\section{Fully depleted elliptical wire}

\subsection{Premises and conventions}

A long straight semiconductor wire has the elliptical cross-section
\begin{equation}
\Omega:\quad \frac{x^2}{a^2}+\frac{y^2}{b^2}\le 1,\qquad a>b>0,
\label{eq:body}
\end{equation}
so $2a$ is its width and $2b$ its thickness. The derivation rests on four premises.

\begin{enumerate}
\item Nothing varies along the wire axis, so the potential $\phi$ depends on $x$ and $y$ alone.
\item The body has a uniform, isotropic permittivity $\varepsilon_s$.
\item The donors are fully ionised and are described by a uniform continuous density $N$. The body is fully depleted: mobile carriers contribute no charge. With $q>0$ the elementary charge, the charge density is $+qN$.
\item The surface of the body is an equipotential, $\phi=\phi_s$ on the ellipse $\partial\Omega$.
\end{enumerate}

SI units are used, and the field is $\mathbf{E}=-\nabla\phi$. Surface fields are taken just inside the semiconductor. The centre-to-surface drop is defined as $\Phi_0=\phi(0,0)-\phi_s$, which is positive for donors. For acceptors of density $N$ the charge changes sign, and with it $\phi-\phi_s$ and $\mathbf{E}$; all magnitudes below stay the same.

\subsection{Potential in the body}

Under these premises Poisson's equation and its boundary condition are
\begin{equation}
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=-\frac{qN}{\varepsilon_s}\quad\mbox{in }\Omega,
\qquad \phi=\phi_s\quad\mbox{on }\partial\Omega .
\label{eq:poisson}
\end{equation}
The source is constant, so a quadratic polynomial can satisfy the differential equation. The boundary condition is met if that polynomial is constant on the ellipse. Both requirements suggest
\begin{equation}
\phi(x,y)=\phi_s+\Phi_0\left(1-\frac{x^2}{a^2}-\frac{y^2}{b^2}\right).
\label{eq:phi}
\end{equation}
The bracket vanishes on $\partial\Omega$ and equals 1 at the centre, so $\Phi_0$ is indeed the drop defined above. Differentiating twice gives
\begin{equation}
\nabla^2\phi=-2\Phi_0\left(\frac{1}{a^2}+\frac{1}{b^2}\right)
=-2\Phi_0\,\frac{a^2+b^2}{a^2b^2}.
\end{equation}
Equating this to $-qN/\varepsilon_s$ fixes the amplitude:
\begin{equation}
\Phi_0=\frac{qN\,a^2b^2}{2\varepsilon_s\,(a^2+b^2)} .
\label{eq:drop}
\end{equation}

This solution is unique. Let $w$ be the difference of two solutions of (\ref{eq:poisson}) that are smooth up to the surface. Then $\nabla^2w=0$ in $\Omega$ and $w=0$ on $\partial\Omega$. The divergence theorem applied to $w\nabla w$ gives
\begin{equation}
\int_\Omega|\nabla w|^2\,dA
=\oint_{\partial\Omega}w\,\nabla w\cdot\mathbf{n}\,d\ell-\int_\Omega w\,\nabla^2w\,dA=0 ,
\end{equation}
where $\mathbf{n}$ is the outward unit normal. Hence $\nabla w=0$ throughout $\Omega$, $w$ is constant, and its boundary value makes it zero.

\subsection{Round-wire and sheet limits}

Taking the reciprocal of (\ref{eq:drop}) separates the two semi-axes:
\begin{equation}
\frac{1}{\Phi_0}=\frac{2\varepsilon_s}{qNa^2}+\frac{2\varepsilon_s}{qNb^2}.
\label{eq:recip}
\end{equation}
For $b\to a$ the two terms are equal and $\Phi_0\to qNa^2/(4\varepsilon_s)$, the drop of a round wire of radius $a$. For $a\to\infty$ at fixed $b$ the first term vanishes and
\begin{equation}
\Phi_0\to\Phi_{\rm sheet}=\frac{qNb^2}{2\varepsilon_s},
\end{equation}
the drop from the midplane to either face of a flat sheet of thickness $2b$. At finite $a$, division by (\ref{eq:drop}) gives
\begin{equation}
\frac{\Phi_{\rm sheet}}{\Phi_0}=1+\frac{b^2}{a^2}.
\label{eq:sheet}
\end{equation}
The sheet formula therefore exceeds the drop of the ellipse by the fraction $b^2/a^2$.

\subsection{Depletion field and the place of its maximum}

The gradient of (\ref{eq:phi}) gives
\begin{equation}
\mathbf{E}=2\Phi_0\left(\frac{x}{a^2},\,\frac{y}{b^2}\right),\qquad
|\mathbf{E}|^2=4\Phi_0^2\left(\frac{x^2}{a^4}+\frac{y^2}{b^4}\right).
\label{eq:field}
\end{equation}
Since $1/a^2<1/b^2$, every point of the body satisfies
\begin{equation}
\frac{x^2}{a^4}+\frac{y^2}{b^4}
\le\frac{1}{b^2}\left(\frac{x^2}{a^2}+\frac{y^2}{b^2}\right)
\le\frac{1}{b^2}.
\end{equation}
The first inequality becomes an equality when $x=0$, the second when the point lies on the surface. Both hold together at $(0,\pm b)$ and nowhere else. The largest field in the whole body is thus found at the ends of the minor axis:
\begin{equation}
E_b=\frac{2\Phi_0}{b}=\frac{qN\,a^2b}{\varepsilon_s\,(a^2+b^2)} .
\label{eq:Eb}
\end{equation}
On the surface, where $x^2/a^2+y^2/b^2=1$, the same sum is bounded from below by $1/a^2$, with equality at $(\pm a,0)$. The smallest surface field is therefore
\begin{equation}
E_a=\frac{2\Phi_0}{a}=\frac{qN\,ab^2}{\varepsilon_s\,(a^2+b^2)},\qquad \frac{E_b}{E_a}=\frac{a}{b}.
\label{eq:Ea}
\end{equation}

The link with the shape of the surface follows from the parametrisation $x=a\cos t$, $y=b\sin t$. The surface field and the curvature $\kappa$ of the ellipse are
\begin{equation}
E_{\rm surf}=\frac{2\Phi_0}{ab}\sqrt{a^2\sin^2t+b^2\cos^2t},\qquad
\kappa=\frac{ab}{(a^2\sin^2t+b^2\cos^2t)^{3/2}} .
\label{eq:param}
\end{equation}
Eliminating the common expression gives
\begin{equation}
E_{\rm surf}=\frac{2\Phi_0}{(ab)^{2/3}}\,\kappa^{-1/3}.
\label{eq:kappa}
\end{equation}
The inner surface field falls as the curvature rises. The curvature is $b/a^2$ at the ends of the minor axis and $a/b^2$ at the ends of the major axis, so the maximum lies on the flatter sides.

Gauss's law checks the amplitude. The field is normal to the equipotential surface and points outward, and the arc element is $d\ell=\sqrt{a^2\sin^2t+b^2\cos^2t}\,dt$. Hence
\begin{equation}
\oint E_{\rm surf}\,d\ell
=\frac{2\Phi_0}{ab}\int_0^{2\pi}\!\left(a^2\sin^2t+b^2\cos^2t\right)dt
=\frac{2\pi\Phi_0(a^2+b^2)}{ab}
=\frac{qN\,\pi ab}{\varepsilon_s},
\end{equation}
which is the enclosed charge per unit length divided by $\varepsilon_s$.

\subsection{Surface bias that justifies full depletion}

The full-depletion part of the third premise can be replaced by a condition on the surface potential. Let the electrons be in equilibrium across the section and obey Boltzmann statistics, and let holes be absent. For a potential $\psi$ that includes the electron charge, the electron density is
\begin{equation}
n=N\exp\left(\frac{\psi-\phi_n}{V_T}\right),\qquad V_T=\frac{k_BT}{q},
\label{eq:boltz}
\end{equation}
where $\phi_n$ is the potential at which $n=N$. The surface is held at $\phi_s=\phi_n-V_s$, which defines the surface band bending $V_s$. The potential then obeys
\begin{equation}
\nabla^2\psi=-\frac{qN}{\varepsilon_s}\left(1-\frac{n}{N}\right)\quad\mbox{in }\Omega,\qquad \psi=\phi_s\quad\mbox{on }\partial\Omega .
\label{eq:pb}
\end{equation}

Two comparisons with the depleted solution $\phi$ bound $\psi$. Both use the minimum principle: a function that is continuous on $\Omega$ and its boundary, and whose Laplacian is nowhere positive in $\Omega$, takes its minimum on the boundary.

First, the difference $\phi-\psi$ vanishes on the surface and satisfies
\begin{equation}
\nabla^2(\phi-\psi)=-\frac{qn}{\varepsilon_s}\le0 ,
\end{equation}
so $\psi\le\phi$ in the whole body. Since $\phi\le\phi_s+\Phi_0=\phi_n-V_s+\Phi_0$, equation (\ref{eq:boltz}) yields
\begin{equation}
\frac{n}{N}\le\eta,\qquad \eta=\exp\left(-\frac{V_s-\Phi_0}{V_T}\right).
\label{eq:eta}
\end{equation}

Second, the function $v=(\psi-\phi_s)-(1-\eta)(\phi-\phi_s)$ also vanishes on the surface, and
\begin{equation}
\nabla^2v=-\frac{qN}{\varepsilon_s}\left(1-\frac{n}{N}\right)+(1-\eta)\frac{qN}{\varepsilon_s}
=\frac{qN}{\varepsilon_s}\left(\frac{n}{N}-\eta\right)\le0 .
\end{equation}
Hence $v\ge0$. Together the two comparisons give
\begin{equation}
(1-\eta)(\phi-\phi_s)\le\psi-\phi_s\le\phi-\phi_s .
\label{eq:bracket}
\end{equation}
At the centre this confines the drop to the interval from $(1-\eta)\Phi_0$ to $\Phi_0$. All three members of (\ref{eq:bracket}) vanish on the surface, so their inward normal derivatives there are ordered in the same way. The surface field with electrons included therefore lies between $(1-\eta)E_{\rm surf}$ and $E_{\rm surf}$ at each surface point.

Thus $V_s>\Phi_0$ makes $\eta<1$, and the depletion formulas for $\phi-\phi_s$ and for the surface field hold to within the fraction $\eta$. If in addition $1-\eta>b/a$, the field at the ends of the minor axis is at least $(1-\eta)E_b>E_a$. It then still exceeds the field at the ends of the major axis when the electrons are included.

The mean electron density has a tighter bound. With $x=as\cos\theta$ and $y=bs\sin\theta$, the area element is $ab\,s\,ds\,d\theta$ and $\phi-\phi_s=\Phi_0(1-s^2)$. Averaging (\ref{eq:boltz}) over the area $\pi ab$ with $\psi\le\phi$ gives
\begin{equation}
\frac{\langle n\rangle}{N}\le e^{-V_s/V_T}\int_0^1 2s\,e^{\Phi_0(1-s^2)/V_T}\,ds
=\eta\,\frac{V_T}{\Phi_0}\left(1-e^{-\Phi_0/V_T}\right),
\label{eq:mean}
\end{equation}
where the substitution $p=1-s^2$ turns the integral into an elementary exponential.

\subsection{Numerical illustration: a flattened silicon body}

Take a sheet-like silicon body with semi-axes $a=$ 15 nm and $b=$ 3 nm at 300 K. Its relative permittivity is the compiled bulk value 11.7 (300 K; Ioffe Institute). The donor density is assumed to be 5 × 10¹⁸ cm$^{-3}$ and the surface band bending is assumed to be $V_s=$ 0.2 V. The results below are those of this model.

Equation (\ref{eq:drop}) gives the centre-to-surface drop
\[
\Phi_0=\frac{qN\,a^2b^2}{2\varepsilon_s(a^2+b^2)},
\]
with the value 33.5 mV. The flat-sheet formula gives 34.8 mV, an excess of 4.0 percent, in agreement with (\ref{eq:sheet}).

The surface fields from (\ref{eq:Eb}) and (\ref{eq:Ea}) are:

\begin{center}
\begin{tabular}{lll}
\hline
Position & Curvature (nm$^{-1}$) & Field (MV/m)\\
\hline
Ends of minor axis, $(0,\pm b)$ & 0.0133 & 22.3\\
Ends of major axis, $(\pm a,0)$ & 1.67 & 4.46\\
\hline
\end{tabular}
\end{center}

The field on the flat sides is larger by the factor $a/b=$ 5.0.

The semi-axis $a$ is varied in the figure, upward from the round wire $a=b$, with $b=$ 3 nm, $N=$ 5 × 10¹⁸ cm$^{-3}$ and the relative permittivity 11.7 held fixed. The two surface fields start out equal and separate as the wire is flattened: $E_b$ rises towards the flat-sheet value, while $E_a$ falls.

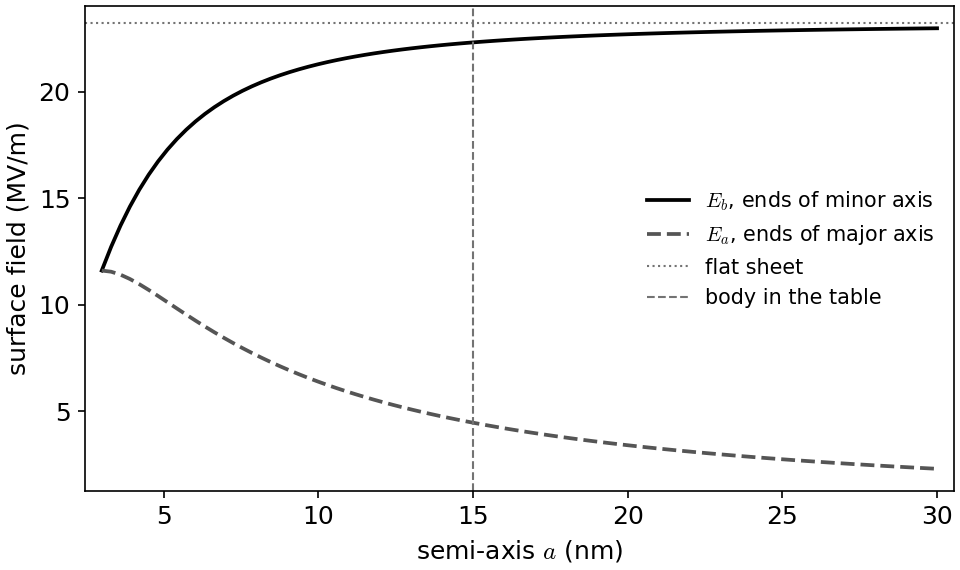

The assumed band bending exceeds $\Phi_0$, and (\ref{eq:eta}) bounds the electron density everywhere by 0.16 percent of the donor density. The mean electron density is at most 0.089 percent of it, by (\ref{eq:mean}). With electrons included, the centre-to-surface drop lies between 33.41 mV and 33.46 mV. The condition $1-\eta>b/a$ is also met, so the field at the ends of the minor axis remains larger than that at the ends of the major axis.